On the setting. A SiON gate dielectric of thickness d = 2 nm is held at T = 375 K under substrate injection: the gate is positive, and electrons pass from the silicon through the film. The current density has a constant magnitude J, so the fluence after a time t is F = Jt/q, with q the elementary charge.

The film is treated as a model. It contains precursor bonds, uniform through its volume, each of which becomes one trap when it breaks. The bond energy E means the barrier to breaking. The number of precursors per volume and per energy is g(E) = g₀ exp(E/E₀) for 0 ≤ E ≤ E_max and zero outside, so their total density is N_tot = g₀E₀[exp(E_max/E₀) − 1]. The cross-section for breaking is s(E) = s₀ exp(−E/kT), with k Boltzmann's constant. Bonds break independently, none re-forms, and the trap density N starts from zero. The parameters g₀, E₀, E_max and s₀ depend on neither temperature nor fluence.

On leakage and lifetime. At a fixed read voltage and read temperature each trap is taken to add the same current, so the stress-induced leakage changes by the same factor as N. The lifetime t_c is defined as the stress time at which N reaches a fixed criterion N_c.

The question. The reference stress is J = 0.1 A/cm² for t = 1000 s. The assumed model parameters are s₀ = 10⁻¹⁴ cm², g₀ = 10¹⁶ cm⁻³ eV⁻¹, E₀ = 100 meV, E_max = 1 eV and N_c = 10¹⁸ cm⁻³; all numerical results belong to this model. In which direction, and by what factor, do N and t_c respond to each of these changes, made one at a time?

1. The stress lasts 10 times as long.
2. The gate voltage is raised, with the assumed effect of multiplying J by 4 and s₀ by 5.
3. The temperature is raised to 400 K at the same J.
4. Every bond is strengthened by an assumed ΔE = 50 meV.
5. The number of precursors is halved at every energy.
6. The spread E₀ is widened to an assumed 120 meV, (a) at fixed g₀, (b) at fixed N_tot.

On "first order". The intact density n at a given energy obeys dn/dF = −s(E)n. The broken fraction at that energy is therefore 1 − exp(−sF), and summing over energies gives

N = ∫ g₀ exp(E/E₀) {1 − exp[−s₀F exp(−E/kT)]} dE, from 0 to E_max.  (1)

On where the power comes from. Put x = s₀F, a = kT/E₀ and u = x exp(−E/kT). Then exp(E/E₀) = (x/u)^a and dE = −kT du/u, so

N = g₀kT x^a ∫ u^(−a−1) (1 − e^(−u)) du, from u_min to x.  (2)

Here u_min = F/F_ex, and F_ex = exp(E_max/kT)/s₀ is the exhaustion fluence, at which sF = 1 for the strongest bonds. Extend the limits to 0 and ∞. The integrand goes as u^(−a) at small u and as u^(−a−1) at large u, so the extended integral converges for 0 < a < 1. Integration by parts turns it into (1/a) ∫ u^(−a) e^(−u) du = Γ(1 − a)/a. Since kT/a = E₀, the result is the power law

N_P = g₀E₀ Γ(1 − a) (s₀F)^a.  (3)

On the range of validity. Extending the limits added two positive pieces to the integral. The piece above x is less than x^(−a)/a, because 1 − e^(−u) < 1. The piece below u_min is less than u_min^(1−a)/(1 − a), because 1 − e^(−u) < u. Division by Γ(1 − a)/a gives

0 < 1 − N/N_P < δ₁ + δ₂,
δ₁ = 1/[Γ(1 − a) (s₀F)^a],  δ₂ = a (F/F_ex)^(1−a)/Γ(2 − a).  (4)

Thus N ≈ N_P holds for a < 1, (s₀F)^a ≫ 1 and (F/F_ex)^(1−a) ≪ 1. Lying between 1/s₀ and F_ex is not sufficient. For the reference parameters, (3) exceeds (1) by a factor of 3.36 at F = 1/s₀, and at F_ex it gives 1.34 N_tot, more traps than there are precursors. Each of δ₁ and δ₂ stays below 1 percent for F between 6.3 × 10¹⁹ and 1.4 × 10²⁵ cm⁻².

The fluence F is varied in the figure, which compares the integral (1) with the power law (3) for the reference film at T = 375 K. On logarithmic axes the two follow the same straight line, of slope a = 0.323, over a wide range around the reference stress. The integral falls below that line toward F = 1/s₀, under which it becomes proportional to F, and again near F_ex = 2.8 × 10²⁷ cm⁻², where it levels off at N_tot while the power law keeps rising.

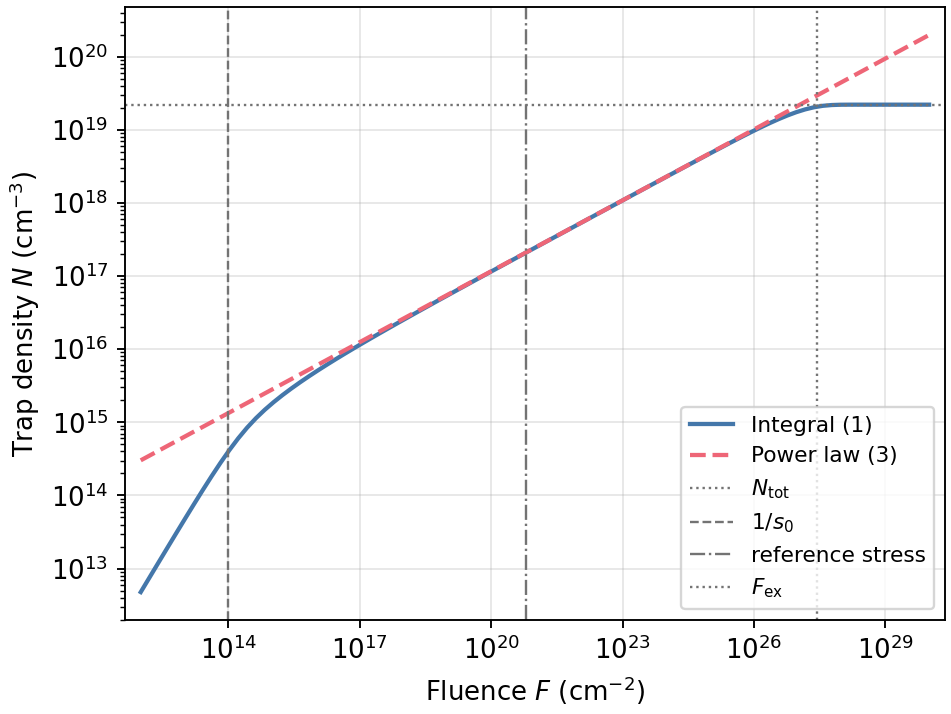

On reasoning without the integral. The product sF equals 1 at the energy E₁ = kT ln(s₀F). Several kT below E₁ the broken fraction is close to 1, and several kT above it the fraction is close to 0. Replace this edge by a sharp front at E₁ and count the precursors behind it. The count is g₀E₀[exp(E₁/E₀) − 1], which for (s₀F)^a ≫ 1 becomes

N_front = g₀E₀ exp(E₁/E₀) = g₀E₀ (s₀F)^a.  (5)

This is (3) without the factor Γ(1 − a), which therefore accounts for the width of the edge. The rule for predictions follows: a change that moves the front by δE through a fixed distribution multiplies N by about exp(δE/E₀). If a is unchanged, the gamma function cancels in the ratio, and the rule agrees with (3).

On the lifetime. Setting N_P = N_c and solving for the time gives

t_c = [q/(Js₀)] {N_c/[g₀E₀ Γ(1 − a)]}^(1/a).  (6)

Let primes mark values after a change. If a change of film or voltage leaves a the same and multiplies N_P at a given time by r, then t_c′/t_c = r^(−1/a).

On the reference state. Here kT = 32.3 meV, a = 0.323 and F = 6.24 × 10²⁰ cm⁻², so s₀F = 6.24 × 10⁶ and the front stands at E₁ = 0.506 eV. Equation (3) gives N_P = 2.10 × 10¹⁷ cm⁻³, or N_P d = 4.20 × 10¹⁰ cm⁻² per gate area, out of N_tot = 2.20 × 10¹⁹ cm⁻³. The bounds are δ₁ = 0.0048 and δ₂ = 1.1 × 10⁻⁵, and numerical integration of (1) gives 2.09 × 10¹⁷ cm⁻³. The lifetime from (6) is t_c = 1.26 × 10⁵ s.

On change 1, the longer stress. Reasoning: more bonds break, but the broken fraction 1 − exp(−sF) is concave in F, so N grows less than in proportion to the time. The front advances by kT ln 10 = 74.4 meV, which is less than E₀, so the factor lies between 1 and e.

Calculation: N′/N = 10^a = 2.10. The generation rate dN/dt = aN/t is multiplied by 0.210. Equation (6) does not contain the duration of the stress, so t_c stays the same.

On change 2, the higher voltage. Reasoning: J, s₀ and t enter (1) through the single product x = s₀Jt/q. Raising J and s₀ therefore has the effect of running the clock 20 times as fast. N rises, by less than that factor, and t_c falls by the whole of it.

Calculation: N′/N = 20^a = 2.63 and t_c′/t_c = 0.0500. The fluence to the criterion, Jt_c/q, does not depend on J and falls by the factor 5 that comes from s₀. A higher current at the same fluence and the same s₀ leaves N unchanged.

On change 3, the higher temperature. Reasoning: every cross-section with E > 0 grows, so N rises and t_c falls. At fixed s₀F the front energy is proportional to T. It advances by E₁(T′ − T)/T = 33.7 meV, which predicts a factor of 1.40.

Calculation: the exponent itself changes, to a′ = 0.345, and

N′/N = [Γ(1 − a′)/Γ(1 − a)] (s₀F)^(a′−a) = 1.44.

This exceeds the front estimate because Γ(1 − a) increases with a. Equation (6) gives t_c′/t_c = 0.256.

On the activation energy behind change 3. Define E_N = kT² ∂(ln N_P)/∂T at fixed F. With ψ the digamma function, differentiation of (3) gives

E_N = aE*,  E* = E₁ − kT ψ(1 − a).  (7)

The energy E* is the mean barrier of the bonds that are breaking at that moment. Indeed, dN/dF weights them with u^(−a) e^(−u) du, the mean of ln u under this weight on 0 < u < ∞ is ψ(1 − a), and E = E₁ − kT ln u. In the reference state E* = 0.547 eV and E_N = 0.177 eV. Since E₁ grows with ln F, so does E_N: change 1 raises it by 24.0 meV.

At fixed N_c, a rise of ln N_P with temperature must be cancelled by a fall of a ln t. Hence −kT² d(ln t_c)/dT = E*, now evaluated at t_c, where it is 0.703 eV. The trap density and the lifetime thus have different activation energies. Scaling the lifetime with the reference E_N, by exp[E_N(1/kT′ − 1/kT)], would give a factor of 0.710 in place of 0.256 and would overestimate the life at the higher temperature.

On change 4, the stronger bonds. Reasoning: the whole distribution moves up by ΔE while the front stays put. Relative to the distribution the front retreats by ΔE, so N falls by the factor exp(−ΔE/E₀).

Calculation: measuring E from the new lower edge restores (1), with s₀ replaced by s₀ exp(−ΔE/kT). Raising this factor to the power a gives N′/N = exp(−ΔE/E₀) = 0.607, independent of temperature. Equation (6) gives t_c′/t_c = exp(ΔE/kT) = 4.70. The same shift is measured against E₀ for the trap density and against kT for the lifetime.

On change 5, the fewer precursors. Reasoning: the front does not move and half as many bonds lie behind it, so N is halved. To reach N_c the front must travel a further E₀ ln 2. It advances by kT per unit of ln F, and kT < E₀, so the lifetime more than doubles.

Calculation: N′/N = 1/2 in both (1) and (3), and t_c′/t_c = 2^(1/a) = 8.54.

On change 6, the wider spread. The front energy does not contain E₀, so it stays where it was, while the exponent drops to a′ = 0.269. The sign of the response depends on what is held fixed.

(a) Reasoning: at fixed g₀ the density g₀ exp(E/E₀) falls at every E > 0, so N falls and t_c rises. Equation (5) predicts the factor (E₀′/E₀) exp(E₁/E₀′ − E₁/E₀) = 0.517.

Calculation: multiplying by Γ(1 − a′)/Γ(1 − a) = 0.937 gives N′/N = 0.484, and (6) gives t_c′/t_c = 38.9.

(b) Reasoning: at fixed N_tot the old and new distributions have equal areas and cross once, the flatter one lying higher at low energy. Precursors have been moved from high barriers to low ones, where the broken fraction is larger, so N rises and t_c falls. Keeping the total fixed requires

g₀′/g₀ = (E₀/E₀′) [exp(E_max/E₀) − 1]/[exp(E_max/E₀′) − 1] = 4.41,

and this multiplies the estimate of case (a) to give 2.28.

Calculation: N′/N = 2.14 and t_c′/t_c = 0.157.

On the answers side by side. The first three columns of numbers give N′/N from the front estimate, the power law and the full integral. The last gives the lifetime ratio.

Change | Front (5) | Power law (3) | Integral (1) | t_c′/t_c from (6)
1, longer stress | 2.10 | 2.10 | 2.11 | 1
2, higher voltage | 2.63 | 2.63 | 2.64 | 0.0500
3, higher temperature | 1.40 | 1.44 | 1.44 | 0.256
4, stronger bonds | 0.607 | 0.607 | 0.605 | 4.70
5, half the precursors | 1/2 | 1/2 | 1/2 | 8.54
6a, wider spread, fixed g₀ | 0.517 | 0.484 | 0.481 | 38.9
6b, wider spread, fixed N_tot | 2.28 | 2.14 | 2.12 | 0.157

In every row the ratio from the power law agrees with that from the integral to within 1 percent. Each lifetime from (6), put back into (1), returns N_c to within 1 percent.

On the condition a < 1. Suppose change 1 is repeated on a film with an assumed spread so narrow that a = 3/2. Carrying the exponent over would predict a factor of 31.6, more than the increase in time, which the concavity of (1) in F forbids. For a > 1 the integral in (2) is dominated by its lower limit as u_min → 0 and approaches u_min^(1−a)/(a − 1). Then

N ≈ g₀kT s₀F exp[(a − 1)E_max/kT]/(a − 1).

The traps now come mainly from the numerous bonds near the cut-off, each with a small probability of having broken, and N is proportional to F. The predicted factor is 10, and integration of (1) gives 9.99.